# Photon limit for distinguishing exposed and unexposed pixels

## Premises

A resist pixel is meant to be either exposed (bright) or unexposed (dark), and the number of photons it absorbs carries that intent into the resist. Because this number is random, a bright pixel can receive few photons and a dark pixel many. We derive the smallest probability that the pixel prints in the wrong state, bound it from both sides, and convert the bounds into doses. The premises are the following.

1. **Two equally likely states.** A pixel is bright with probability 1/2 and dark with probability 1/2.
2. **Independent Poisson counts.** The absorbed count $n$ has mean $a$ in a bright pixel and mean $b$ in a dark pixel, with known values $a>b>0$. Given their states, different pixels have independent counts. For mean $\mu$ the distribution is
$$
p_\mu(n)=e^{-\mu}\frac{\mu^n}{n!},\qquad n=0,1,2,\dots \tag{1}
$$
3. **The pixel responds to its own count.** After absorbing $n$ photons it prints as bright with probability $d(n)$, where $0\le d(n)\le 1$. The function $d$ is the same for both states.
4. **Both errors count equally.** The quantity to be minimized is the total probability of printing the wrong state.

We call $d$ the decision rule. Premise 3 admits any chain of acid generation, deprotection and development, random or not, whose outcome depends on the intended state through the pixel's own count alone. A sharp threshold is the special case in which $d$ jumps from 0 to 1. Logarithms are natural throughout.

## Step 1: The smallest error of any rule

A bright pixel with count $n$ prints as dark with probability $1-d(n)$. A dark pixel with the same count prints as bright with probability $d(n)$. Summing over counts and weighting each state by 1/2 gives the error probability

$$
P[d]=\frac12\sum_{n=0}^{\infty}\Big\{p_a(n)\,[1-d(n)]+p_b(n)\,d(n)\Big\}. \tag{2}
$$

Each term in braces is a weighted average of $p_a(n)$ and $p_b(n)$, so it cannot be less than the smaller of the two. Each term also contains its own value $d(n)$, so the terms can be minimized separately. The minimum is reached by choosing $d(n)=1$ where $p_a(n)>p_b(n)$ and $d(n)=0$ where $p_a(n)<p_b(n)$. Where the two probabilities are equal, the choice has no effect.

The minimum error is therefore

$$
P_e=\frac12\sum_{n=0}^{\infty}\min\{p_a(n),\,p_b(n)\}. \tag{3}
$$

It is half the overlap of the two count distributions. Every rule obeys $P[d]\ge P_e$, so no resist response that satisfies premise 3 can reduce the error below this value.

## Step 2: The best rule is a threshold

To find where $p_a$ exceeds $p_b$, take the logarithm of their ratio. The factorials in Eq. (1) cancel:

$$
\ln\frac{p_a(n)}{p_b(n)}=n\ln\frac ab-(a-b).
$$

Since $a>b$, this is a linear function of $n$ with positive slope. It changes sign once, at

$$
\boxed{\,n^*=\frac{a-b}{\ln(a/b)}\,} \tag{4}
$$

The best rule prints the pixel as bright for $n>n^*$ and as dark otherwise. Counts are integers, so the smallest count that prints as bright is

$$
k=\lfloor n^*\rfloor+1,
$$

where $\lfloor\cdot\rfloor$ rounds down. If $n^*$ is itself an integer, this convention assigns the tie to the dark state without changing the error.

The threshold lies below the midpoint of the two means. To show this, put $g=\sqrt{ab}$ and $u=\tfrac12\ln(a/b)>0$, so that $a=ge^{u}$ and $b=ge^{-u}$. Then

$$
n^*=g\,\frac{\sinh u}{u},\qquad \frac{a+b}{2}=g\cosh u.
$$

For positive $u$ we have $\tanh u<u<\sinh u$, and hence

$$
\sqrt{ab}<n^*<\frac{a+b}{2}.
$$

## Step 3: The error at the best threshold

Let $Q(k,\mu)$ be the probability that a Poisson count of mean $\mu$ falls below $k$:

$$
Q(k,\mu)=\sum_{n=0}^{k-1}p_\mu(n)=\frac{1}{(k-1)!}\int_\mu^\infty x^{k-1}e^{-x}\,dx.
$$

The integral form is the regularized upper incomplete gamma function. It equals the sum because both vanish as $\mu\to\infty$ and both have the derivative $-p_\mu(k-1)$ with respect to $\mu$. For the sum this follows from $\partial p_\mu(n)/\partial\mu=p_\mu(n-1)-p_\mu(n)$, with $p_\mu(-1)=0$, which makes successive terms cancel.

A bright pixel is missed with probability $Q(k,a)$. A dark pixel prints falsely with probability $1-Q(k,b)$. Their average is

$$
P_e=\frac12\big[Q(k,a)+1-Q(k,b)\big]. \tag{5}
$$

With any other positive integer in place of $k$, the right side gives the error of that other threshold.

## Step 4: An upper bound in closed form

The smaller of two nonnegative numbers cannot exceed their geometric mean. Applying this to each term of Eq. (3) gives

$$
P_e\le\frac12\sum_{n=0}^{\infty}\sqrt{p_a(n)\,p_b(n)}.
$$

The sum on the right is called the Bhattacharyya coefficient. Inserting Eq. (1) turns it into an exponential series:

$$
\sum_{n=0}^{\infty}\sqrt{p_a(n)\,p_b(n)}
=e^{-(a+b)/2}\sum_{n=0}^{\infty}\frac{(\sqrt{ab})^n}{n!}
=e^{-B}, \tag{6}
$$

where

$$
B=\frac{a+b}{2}-\sqrt{ab}=\frac{(\sqrt a-\sqrt b)^2}{2}. \tag{7}
$$

The error at the best threshold therefore satisfies

$$
\boxed{\,P_e\le\frac12\exp\!\left[-\frac{(\sqrt a-\sqrt b)^2}{2}\right]} \tag{8}
$$

No step required large counts, so Eq. (8) holds for all $a>b>0$ under premises 1–4.

The exponent is set by the separation of the square roots of the means. Since $\sqrt a-\sqrt b=(a-b)/(\sqrt a+\sqrt b)$, adding the same background to both means lowers $B$, although it leaves $a-b$ unchanged.

## Step 5: A lower bound with the same parameter

Equation (8) tells us how many photons suffice for the best rule. To learn how many are necessary for any rule, we need a lower bound.

Write $l_n$ for the lower and $h_n$ for the higher of $p_a(n)$ and $p_b(n)$. Equation (3) says that $\sum l_n=2P_e$. Both distributions sum to one, so $\sum h_n=2-2P_e$. Because $l_nh_n=p_a(n)p_b(n)$, Eq. (6) and the Cauchy–Schwarz inequality give

$$
e^{-2B}=\Big(\sum_n\sqrt{l_nh_n}\Big)^2\le\Big(\sum_n l_n\Big)\Big(\sum_n h_n\Big)=4P_e(1-P_e). \tag{9}
$$

Now use $4P_e(1-P_e)=1-(1-2P_e)^2$. Equation (8) ensures that $1-2P_e$ is positive, so taking the square root yields $1-2P_e\le\sqrt{1-e^{-2B}}$. The minimum error is thus enclosed by two functions of $B$:

$$
\frac12\left(1-\sqrt{1-e^{-2B}}\right)\le P_e\le\frac12e^{-B}. \tag{10}
$$

## Step 6: From counts to dose

Define the average count $m$ and the contrast $K$ by

$$
m=\frac{a+b}{2},\qquad K=\frac{a-b}{a+b}.
$$

Then $a=m(1+K)$, $b=m(1-K)$ and $\sqrt{ab}=m\sqrt{1-K^2}$. Equation (7) becomes

$$
B=m\,f(K),\qquad f(K)=1-\sqrt{1-K^2}=\frac{K^2}{1+\sqrt{1-K^2}}.
$$

The function $f$ increases with $K$ and lies between $K^2/2$ and $K^2$. We model defocus as a reduction of $K$ at fixed $m$. It then lowers $B$ and raises both bounds in Eq. (10).

Let the pixel be a square of side $L$, and let each incident photon, of energy $E=hc/\lambda$, be absorbed independently with probability $\eta$. Here $h$ is Planck's constant, $c$ the speed of light and $\lambda$ the wavelength. Define the dose $D$ as the incident energy per unit area, averaged over the bright and dark states. Then

$$
m=\frac{\eta DL^2}{E},\qquad B=\frac{\eta DL^2}{E}\,f(K).
$$

Choose a target error $\varepsilon<1/2$ per pixel. By Eq. (8), the best threshold meets it if $B\ge\ln[1/(2\varepsilon)]$. A **sufficient dose** is therefore

$$
D_{\rm suf}=\frac{E}{\eta L^2f(K)}\,\ln\frac{1}{2\varepsilon}. \tag{11}
$$

Conversely, if any rule meets the target, then $P_e\le\varepsilon$. The product $4P_e(1-P_e)$ increases with $P_e$ up to 1/2, so Eq. (9) requires $e^{-2B}\le4\varepsilon(1-\varepsilon)$. The dose must then be at least the **necessary dose**

$$
D_{\rm nec}=\frac{E}{2\eta L^2f(K)}\,\ln\frac{1}{4\varepsilon(1-\varepsilon)}. \tag{12}
$$

At fixed contrast and absorption, halving the pixel side quadruples both doses. Both scale as $1/f(K)$, and both grow logarithmically as the target error shrinks.

## Numerical illustration: a defocused EUV pixel

Take a defocused extreme-ultraviolet (EUV) pixel with mean absorbed counts $a$ = 45 and $b$ = 20. The average count is 32.5 and the contrast is 0.385.

**Threshold and error.** Equation (4) gives $n^*$ = 30.83, so the best rule prints the pixel as bright at 31 or more photons. A bright pixel is missed with probability 0.0116, and a dark pixel prints falsely with probability 0.0135. Equation (5) gives $P_e$ = 0.0125. A threshold at the midpoint would require 33 or more photons and would give the larger error 0.0156.

**Bounds.** The exponent is $B$ = 2.50. Equation (8) gives the upper bound 0.0410, which is 3.3 times the minimum error. The lower bound in Eq. (10) is 0.00169.

**Dose.** For a model resist, assume a pixel side of 5 nm and an absorption probability of 0.2. At a wavelength of 13.5 nm the photon energy is 91.8 eV, and the stated counts correspond to a dose of 9.56 mJ/cm² in this model. Multiplying the dose by a factor $t$ at fixed contrast multiplies $a$, $b$, $n^*$ and $B$ by $t$. The table uses the best threshold at each dose.

| $t$ | Dose (mJ/cm²) | $k$ | Lower bound | $P_e$ from Eq. (5) | Upper bound |
|---|---|---|---|---|---|
| 1 | 9.56 | 31 | 0.00169 | 0.0125 | 0.0410 |
| 2 | 19.1 | 62 | 1.14 × 10⁻⁵ | 7.60 × 10⁻⁴ | 0.00337 |
| 3 | 28.7 | 93 | 7.65 × 10⁻⁸ | 5.15 × 10⁻⁵ | 2.77 × 10⁻⁴ |
| 4 | 38.3 | 124 | 5.15 × 10⁻¹⁰ | 3.68 × 10⁻⁶ | 2.27 × 10⁻⁵ |
| 5 | 47.8 | 155 | 3.47 × 10⁻¹² | 2.71 × 10⁻⁷ | 1.86 × 10⁻⁶ |

For a target error of 1 × 10⁻⁶ per pixel, Eq. (12) shows that no rule succeeds below 23.8 mJ/cm². Equation (11) guarantees that the best threshold succeeds at 50.2 mJ/cm². The last two rows of the table lie between these doses: the fourfold dose misses the target and the fivefold dose meets it.

The minimum error falls almost exponentially with dose and runs nearly parallel to the upper bound, while the lower bound falls about twice as steeply on the logarithmic scale. The figure shows Eq. (5), with the best threshold at each dose, and the two bounds of Eq. (10) for $K$ = 0.385, $L$ = 5 nm, $\eta$ = 0.2 and $\lambda$ = 13.5 nm. The bounds cross the target error at $D_{\rm nec}$ and $D_{\rm suf}$, and $P_e$ crosses it between them, closer to the sufficient dose.

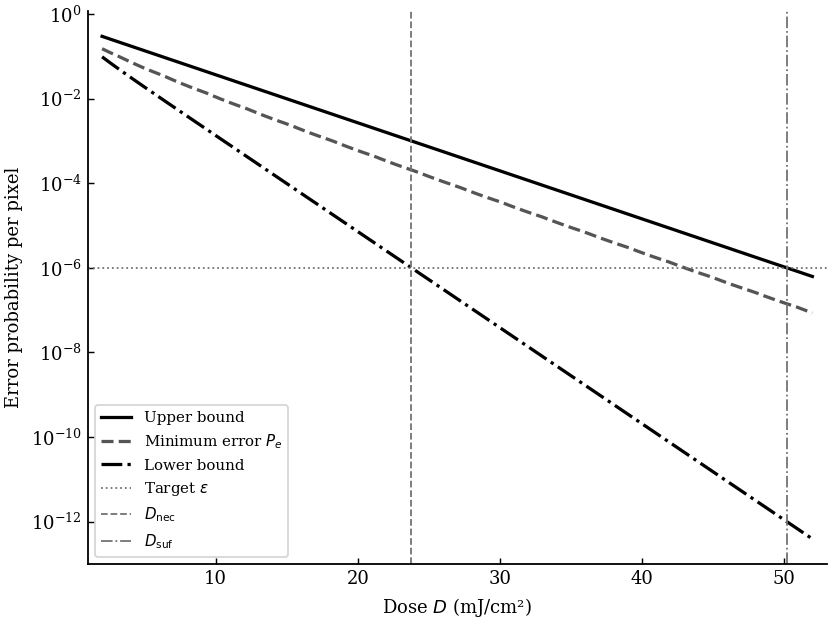

**Cost of defocus.** Assume that the same model pixel has a contrast of 0.8 in focus. Its sufficient dose is then 9.65 mJ/cm². Reducing the contrast to 0.385 by defocus multiplies both the necessary and the sufficient dose by 5.2.